Dear colleague,

Four grid points suffice to show how the fast Fourier transform saves work. For N complex samples x_n define

X_k = Σ_n x_n W^(nk),  W = exp(−2πi/N),

with n and k from 0 to N − 1. I count 2 real floating-point operations (flops) per complex addition and 6 per complex multiplication, take powers of W from a table, and charge for a product even when the factor is 1 or −i. The direct sum then takes N² multiplications and N(N − 1) additions, or 8N² − 2N flops.

For N = 4, W = −i. Transform the even and odd samples separately, then collect terms:

E₀ = x₀ + x₂,  E₁ = x₀ − x₂,
O₀ = x₁ + x₃,  O₁ = x₁ − x₃,
X₀ = E₀ + O₀,  X₂ = E₀ − O₀,
X₁ = E₁ − iO₁,  X₃ = E₁ + iO₁.

Try x = (8, 4, 2, 1). You get E = (10, 6), O = (5, 3) and X = (15, 6 − 3i, 5, 6 + 3i), as the direct sum gives. Each of the four lines is a "butterfly", (a, b) → a ± wb, costing one multiplication and two additions, or 10 flops. You have spent 40 flops instead of 120.

For any even N, the even and odd samples have transforms E_k and O_k of length N/2, built on W². Both have period N/2 in k, while W^(N/2) = −1, so for 0 ≤ k < N/2

X_k = E_k + W^k O_k,
X_(k+N/2) = E_k − W^k O_k.

This is the Cooley–Tukey factorisation. If N is a power of two, repeat it down to single points. The number of butterflies obeys B(N) = 2B(N/2) + N/2 with B(1) = 0, giving

(N/2) log₂N complex multiplications and 5N log₂N flops.

At N = 4 we recover our four butterflies and 40 flops.

For mixed radix, let N = pm with p prime and put n = pj + r. Then

X_k = Σ_r W^(rk) Y_r(k mod m),  r = 0, …, p − 1,

where Y_r is the length-m transform of the samples x_(pj+r). Evaluated as written, this takes T(N) = pT(m) + pN multiplications, with T(1) = 0. Each factor adds p to T/N, so T(N) = N S(N), where S sums the prime factors, repeats included. For p = 2 the butterfly needs a quarter of these multiplications, because it omits the r = 0 factor and shares the other product between two outputs.

On an L × L × L grid the Fourier phase is a product of one factor per axis. The triple sum therefore becomes three sweeps, each of L² transforms of length L. With N = L³ and L a power of two, this costs 15L³ log₂L = 5N log₂N flops again.

Compared with the direct triple sum, whose cost grows as 8L⁶, three sweeps of direct sums grow only as 24L⁴, and three sweeps of butterflies more slowly still. The plot shows the full flop counts for one transform against L on logarithmic axes, and you can see both savings widen as the grid grows. The butterfly count is drawn as a continuous curve but applies only where L is a power of two.

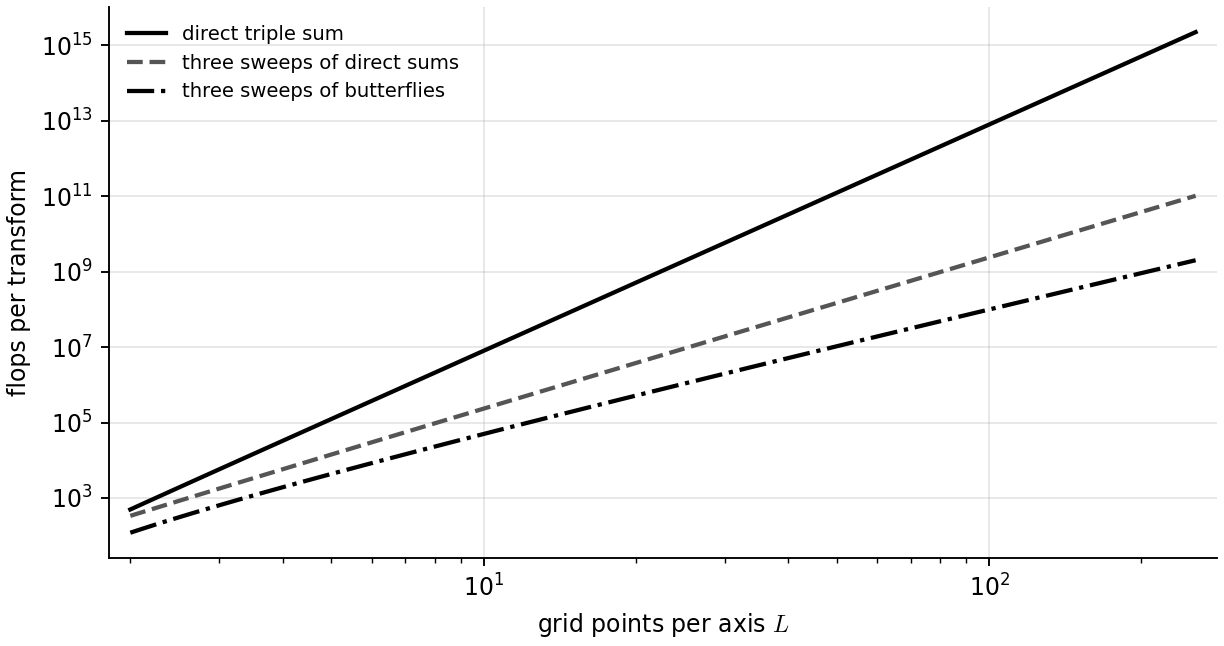

For your GaAs supercell with 512 bands, I assume a model grid with L = 64 and 2 transforms per band per self-consistent-field step, to real space and back. The inverse conjugates W and costs the same, normalisation excluded. The model's transforms per step then cost:

Direct triple sums: 5.63 × 10¹⁴ flops.
Three sweeps of direct sums: 4.11 × 10¹¹ flops.
Three sweeps of butterflies: 2.42 × 10¹⁰ flops.

Choose L by its factors. The mixed-radix count is 3L³S(L) multiplications per transform, with S(64) = 12. Relative to that grid, an assumed L = 60, with S = 12, needs 0.824 times as many. An assumed L = 61, a prime, needs 4.40 times as many by this scheme, although it has fewer points than the L = 64 grid.

Yours,
a colleague in theory